Hi Leilani,

For your 3 nm film, the constant-mass tunnelling formula is good enough up to a barrier about 0.65 eV above the electron's energy. "Good enough" here means within a factor of 2 of the two-band model, in which the effective mass shrinks deeper into the gap. For a 1 nm film, the range ends where the blue curve leaves the grey band in (b).

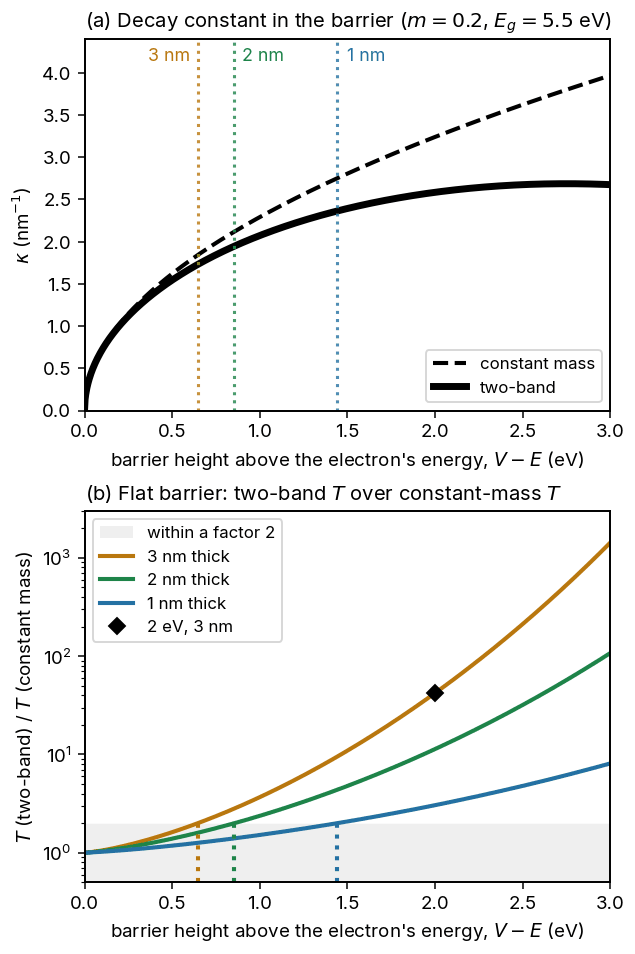

You can check the 3 nm limit from (a). At the orange dotted line, the two decay constants $\kappa$ differ by only about 0.1 nm⁻¹. Transmission falls roughly as $e^{-2\kappa d}$, with $d$ the thickness, so the error is about $e^{2\times3\times0.1}\approx1.8$.

A film one third as thick tolerates about three times that difference in $\kappa$. Compare the orange and blue lines, though: the allowed height only roughly doubles, because the two $\kappa$ curves separate faster than in proportion to the height.

So if your barrier is 2 eV, use the two-band formula. The black diamond shows how many times too small the simple transmission would be.

These limits are calculated for a flat barrier between metals, with a mass of 0.2 electron masses and a 5.5 eV gap. Another material needs its own curves.

Best,
Tomasz